# How many modes does a thick layer need?

A magnet injects spins into one face of a layer; none leave at the other. The flowing spins drive a sideways current, which falls as a magnetic field turns them. The curves come from a diffusion model with rough values for heavily doped silicon, a spin lifetime $\tau$ of 1 ns and a fixed net spin flux. The spin profile is built from cosine waves (modes), and the coloured curves keep only the first $N$ that contribute to the current.

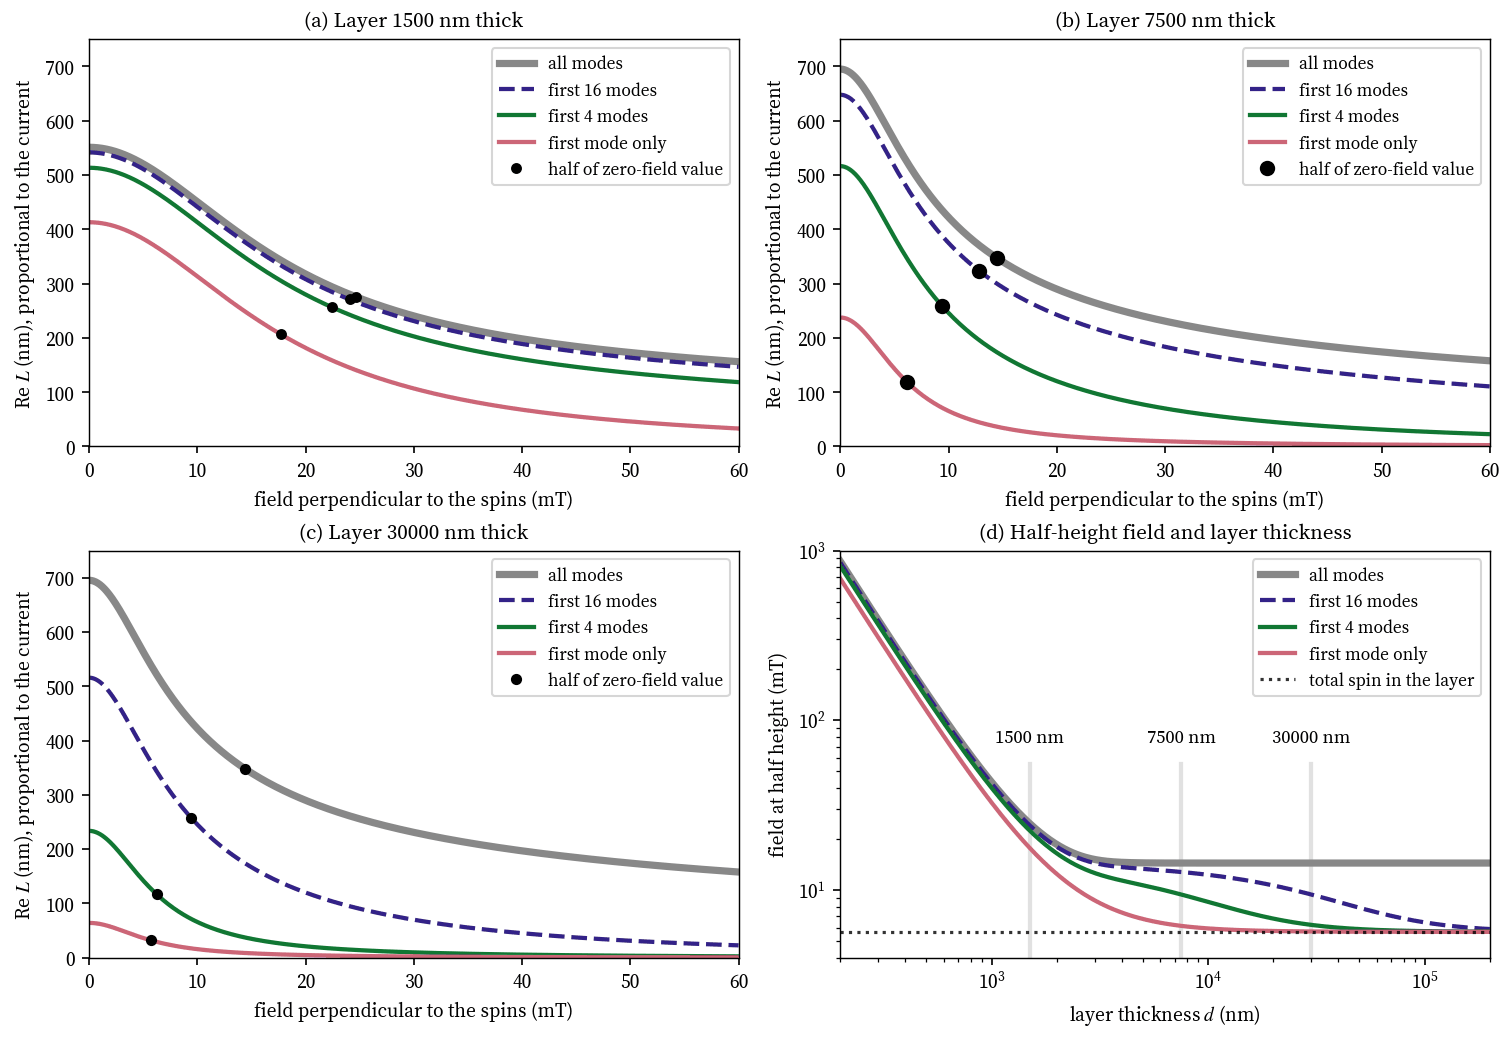

**1. Which curve in panel (c) repeats the green curve of panel (b)?**

The dashed one. Compare their heights at zero field, then their black dots: both agree to within reading accuracy. The layer is four times thicker and has four times as many modes, so $N/d$ is unchanged.

**2. Why should $N/d$ matter?**

Mode $n$ has wavenumber $k_n=(2n-1)\pi/d$ and decays at the rate $\Gamma_n=1/\tau+Dk_n^2$, where $D$ is the diffusion constant. With the spins precessing at rate $\Omega$,

$$\mathrm{Re}\,L=\frac{4D}{d}\sum_{n=1}^{N}\frac{\Gamma_n}{\Gamma_n^2+\Omega^2}.$$

Make $d$ four times larger. Each term gets a quarter of the weight, but four times as many modes now fit into the same range of $k$. If they lie close together, the sum is nearly an integral up to $k\approx2\pi N/d$, and only that upper limit counts. It sets the finest detail kept in the spin profile.

**3. Where would a curve for 64 modes cross 10 mT in panel (d)?**

Find where the dashed curve crosses 10 mT and multiply that thickness by four, since 64 is four times 16. The result is about $10^5$ nm. You can test the method on drawn curves: the green crossing, moved to four times its thickness, lands on the dashed one.

So no fixed number of modes is enough for every thickness. As $d$ grows, the modes kept all approach the same decay rate, $1/\tau$, and their curve sinks to the dotted line, the half-height field of the total spin. The grey curve stays higher because it retains the short-wavelength, fast-decaying modes, which take a stronger field to suppress.

**4. Does the same shift work at the left of panel (d)? What half-height field do you expect at 100 nm?**

No. The green curve starts near 800 mT at 200 nm. Moved to 800 nm, that point would lie far above the dashed curve, which is near 60 mT there. In a thin layer the modes are widely spaced in $k$, so the sum is no longer close to an integral.

Another scaling takes over. Diffusion across the layer now dominates the decay, so $\Gamma_n\propto1/d^2$, and the half-height field follows. The grey curve begins a little under 900 mT at 200 nm. Halving the thickness multiplies this by four, giving about 3.5 T, provided that the magnet's direction and the net flux stay fixed in so strong a field.